# Undoing thermal crosstalk in a long heater array

An optical phased array has a row of parallel waveguides, each with its own heater. The **command** $\theta_j$ is the phase that heater $j$ alone gives its own guide, and $\phi_j$ is the total phase of guide $j$. Phase is counted positive in the direction in which heating changes it.

The model has three premises:

- Phases from different heaters add linearly.
- Each heater gives each of its two nearest neighbours a fraction $\chi$ of its own phase, and gives more distant guides nothing.
- All heaters are alike, and $0<\chi<\tfrac12$.

Until Problem 4 the array is infinite in both directions, and all commands and targets are bounded. At each **Predict** line, stop and commit to an answer before reading on.

## Problem 1: Which patterns survive crosstalk?

Write the crosstalk matrix $C$ in $\phi=C\theta$. Find what it does to the command pattern $\theta_j=\cos(kj)$, and explain the role of $\chi<\tfrac12$.

**Predict:** which pattern is weakened most, a uniform one or one that alternates in sign?

### Solution

Guide $i$ receives its own command and a share from each side:

$$\phi_i=\theta_i+\chi(\theta_{i-1}+\theta_{i+1}),\qquad C_{ij}=\delta_{ij}+\chi(\delta_{i,j+1}+\delta_{i,j-1}).$$

Since $\cos(k(j-1))+\cos(k(j+1))=2\cos k\,\cos(kj)$, the pattern keeps its shape and is multiplied by the gain

$$\lambda(k)=1+2\chi\cos k .$$

The uniform pattern, $k=0$, has the largest gain, $1+2\chi$. The alternating pattern, $k=\pi$, has the smallest, $1-2\chi$, because each guide receives contributions of the opposite sign from its neighbours.

For $\chi<\tfrac12$ every gain is positive. At $\chi=\tfrac12$ the alternating command would produce no phase at all, so the commands could not be recovered from the phases.

## Problem 2: How far does a correction reach?

Ask for unit phase on guide 0 and zero phase on every other guide. Call the required commands $g_n$. Find their form up to a common factor.

**Predict:** guide 1 must stay at zero although heater 0 is on. What sign must $g_1$ have, and what does that imply for $g_2$?

### Solution

The requirement is

$$g_n+\chi(g_{n-1}+g_{n+1})=\delta_{n0}.$$

For $n\ge1$ the right side vanishes. The trial form $g_n\propto z^n$ gives

$$\chi z^2+z+\chi=0,\qquad z=\frac{-1\pm s}{2\chi},\qquad s=\sqrt{1-4\chi^2}.$$

Both roots are real, distinct and negative, and their product is 1. One therefore lies between $-1$ and 0, and the other lies below $-1$. Call the first $-r$:

$$r=\frac{1-s}{2\chi},\qquad 0<r<1 .$$

The other root is $-1/r$. Its powers grow without bound as $n\to\infty$, so a bounded solution has $g_n=A(-r)^n$ for $n\ge0$. The same argument on the left side gives the same form in $|n|$. Both sides share the value $A=g_0$, hence

$$g_n=A(-r)^{|n|}.$$

The signs alternate: heater 1 cancels the spill from heater 0, and heater 2 cancels the spill from heater 1.

## Problem 3: Fix the amplitude and complete the inverse

Find $A$. Then show that the resulting matrix gives the one bounded command pattern for any bounded target.

**Predict:** must $g_0$ be larger or smaller than 1?

### Solution

The equation at $n=0$ has not been used yet. With $g_{\pm1}=-Ar$ it reads

$$A(1-2\chi r)=1 .$$

The definition of $r$ gives $2\chi r=1-s$, so $A=1/s$. This exceeds 1: the neighbours have negative commands, and heater 0 must make up for what they take away.

Putting $A=1/s$ into $g_n=A(-r)^{|n|}$ fixes every command, and the figure plots the first four against $\chi$ for unit phase on guide 0 of the infinite array. Their signs alternate with distance from guide 0. At weak crosstalk only heater 0 has a sizeable command, while at stronger crosstalk all four commands grow in magnitude and the correction reaches visibly further.

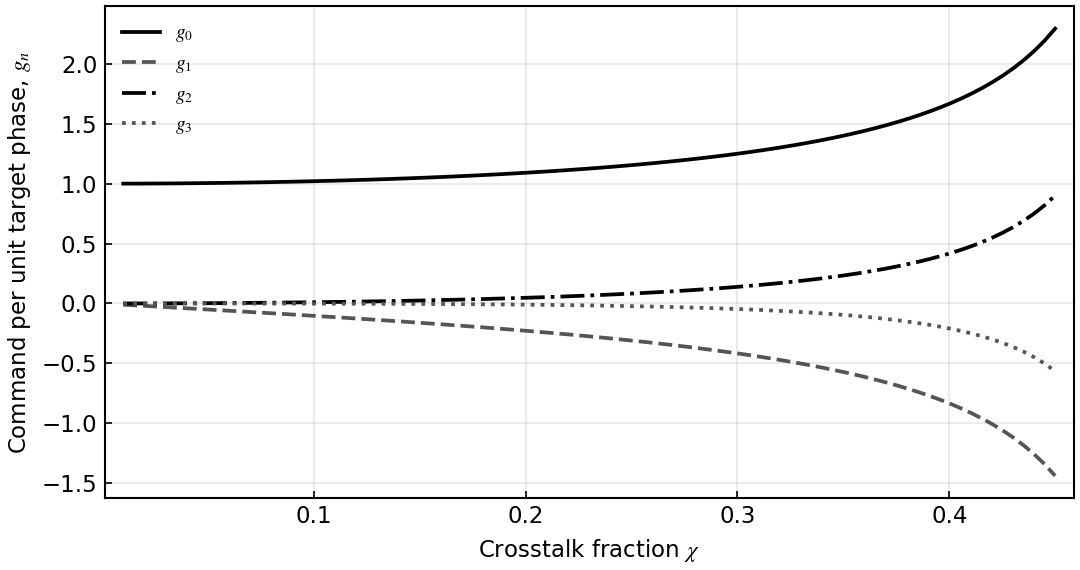

Shifting the source from guide 0 to guide $j$ shifts the solution with it. The correction matrix is therefore

$$\boxed{(C^{-1})_{ij}=\frac{(-r)^{|i-j|}}{\sqrt{1-4\chi^2}},\qquad r=\frac{1-\sqrt{1-4\chi^2}}{2\chi}}$$

For a bounded target, $\theta_i=\sum_j (C^{-1})_{ij}\phi_j$ converges absolutely because $r<1$, and by superposition it produces $\phi$.

Two bounded solutions would differ by a bounded sequence with $C\theta=0$. Every solution of that equation has the form $a(-r)^n+b(-1/r)^n$ for all integers $n$. Boundedness as $n\to+\infty$ requires $b=0$, and as $n\to-\infty$ it requires $a=0$. The solution is unique.

**Predict:** what should the entries in one row add up to?

A uniform target must be divided by the uniform gain of Problem 1. The geometric series confirms it:

$$\sum_n g_n=\frac1s\,\frac{1-r}{1+r}=\frac1{1+2\chi}.$$

Taking absolute values replaces $-r$ by $r$ and gives

$$\sum_n|g_n|=\frac1s\,\frac{1+r}{1-r}=\frac1{1-2\chi}.$$

Thus no command exceeds the largest target magnitude divided by $1-2\chi$. The alternating target reaches this bound.

## Problem 4: What do the ends change?

Now let the array have $N$ heaters, numbered 1 to $N$, with the same $\chi$. Find the inverse matrix $H$ and its limit far from both ends.

**Predict:** which values at the fictitious positions 0 and $N+1$ make the end rows look like all the others?

### Solution

Setting the commands at 0 and $N+1$ to zero restores the same three-term equation in every row. In column $j$, the solution to the left of the source must vanish at $i=0$, and the one to the right must vanish at $i=N+1$. Combining the powers of $-r$ and $-1/r$ accordingly, and matching at $i=j$, gives for $i\le j$

$$H_{ij}=B(-r)^{j-i}\,(1-r^{2i})\,(1-r^{2(N+1-j)}),$$

with $H_{ij}=H_{ji}$ for $i>j$.

To find $B$, continue the left-hand formula one step past the source and call the value $L_{j+1}$. The continued formula satisfies the equation with zero on the right at row $j$, while $H$ satisfies it with 1. Subtracting leaves

$$\chi\,(H_{j+1,j}-L_{j+1})=1 .$$

With $m=N+1-j$, the two values are

$$H_{j+1,j}=-Br(1-r^{2j})(1-r^{2m-2}),\qquad L_{j+1}=-\frac Br(1-r^{2j+2})(1-r^{2m}).$$

On expansion the terms in $r^{2j+1}$ and $r^{2m-1}$ cancel:

$$H_{j+1,j}-L_{j+1}=B\left(\frac1r-r\right)\left(1-r^{2(N+1)}\right).$$

The two roots of Problem 2 differ by $s/\chi$, so $\chi(1/r-r)=s$. Hence, for $i\le j$,

$$H_{ij}=\frac{(-r)^{j-i}}{s}\;\frac{(1-r^{2i})(1-r^{2(N+1-j)})}{1-r^{2(N+1)}} .$$

When both ends recede while $j-i$ stays fixed, the second fraction tends to 1. The boxed matrix is the interior limit of a long array.

## Problem 5: Steer a phased array

Take $\chi$ = 0.05.

1. Evaluate the correction for a single guide.
2. For a row of 64 heaters, find how much the first diagonal entries differ from the infinite-array value.
3. In the infinite array, find the commands for the repeating steering pattern $0,\ \pi/2,\ \pi,\ 3\pi/2$. The heaters can add heat but not remove it.

### Solution

**Single guide.** The decay ratio is $r$ = 0.05013. For a target of 1 rad on guide 0, the commands are:

| Distance from guide 0 | Command (rad) |
|---|---|
| 0 | 1.0050 |
| 1 | −0.05038 |
| 2 | 0.002525 |
| 3 | −1.266 × 10⁻⁴ |

**Ends.** By Problem 4, the diagonal entry at heater $i$ falls short of $1/s$ by the fraction

$$1-\frac{(1-r^{2i})(1-r^{2(N+1-i)})}{1-r^{2(N+1)}} .$$

This is 0.00251 at the first heater and 6.31 × 10⁻⁶ at the second.

**Steering pattern.** The target repeats every four guides, so entries in one row of the infinite matrix whose column numbers differ by a multiple of 4 multiply the same target value. Adding them gives three weights:

$$w_0=\frac1s\,\frac{1+r^4}{1-r^4},\qquad w_1=-\frac1s\,\frac{r}{1-r^2},\qquad w_2=\frac1s\,\frac{2r^2}{1-r^4}.$$

Here $w_0$ multiplies the guide's own target, $w_1$ that of each neighbour, and $w_2$ that of the guide two places away:

$$\theta_j=w_0\phi_j+w_1(\phi_{j-1}+\phi_{j+1})+w_2\phi_{j+2}.$$

**Predict:** guide 0 has target zero, but its neighbours are at $\pi/2$ and $3\pi/2$. Can its heater simply be switched off while the others follow this formula?

It cannot. The formula gives

$$\theta_0=2\pi w_1+\pi w_2,$$

which is −0.3015 rad, a negative command. It is the lowest of the four. The remedy is to add the same bias $b=-\theta_0$ to every command. By Problem 1 this raises every guide by $(1+2\chi)b$, here 0.3316 rad. A common phase multiplies the total radiated field by a factor of modulus 1, so the radiated intensity pattern is unchanged.

| Guide | Target (rad) | Phase if the target is used as command (rad) | Corrected command (rad) | Command with bias (rad) |
|---|---|---|---|---|
| 0 | $0$ | 0.3142 | -0.3015 | 0 |
| 1 | $\pi/2$ | 1.7279 | 1.4439 | 1.7453 |
| 2 | $\pi$ | 3.4558 | 2.8401 | 3.1416 |
| 3 | $3\pi/2$ | 4.8695 | 4.5855 | 4.8869 |

**Predict:** would a common phase shift also repair the uncorrected column?

Without correction the errors are $2\pi\chi,\ \pi\chi,\ 2\pi\chi,\ \pi\chi$. Removing their mean, $3\pi\chi/2$, leaves an error that alternates between $+\pi\chi/2$ and $-\pi\chi/2$, with magnitude 0.0785 rad. A common shift cannot remove this alternation. The biased commands in the last column do: they produce the steering pattern plus one phase shared by all guides.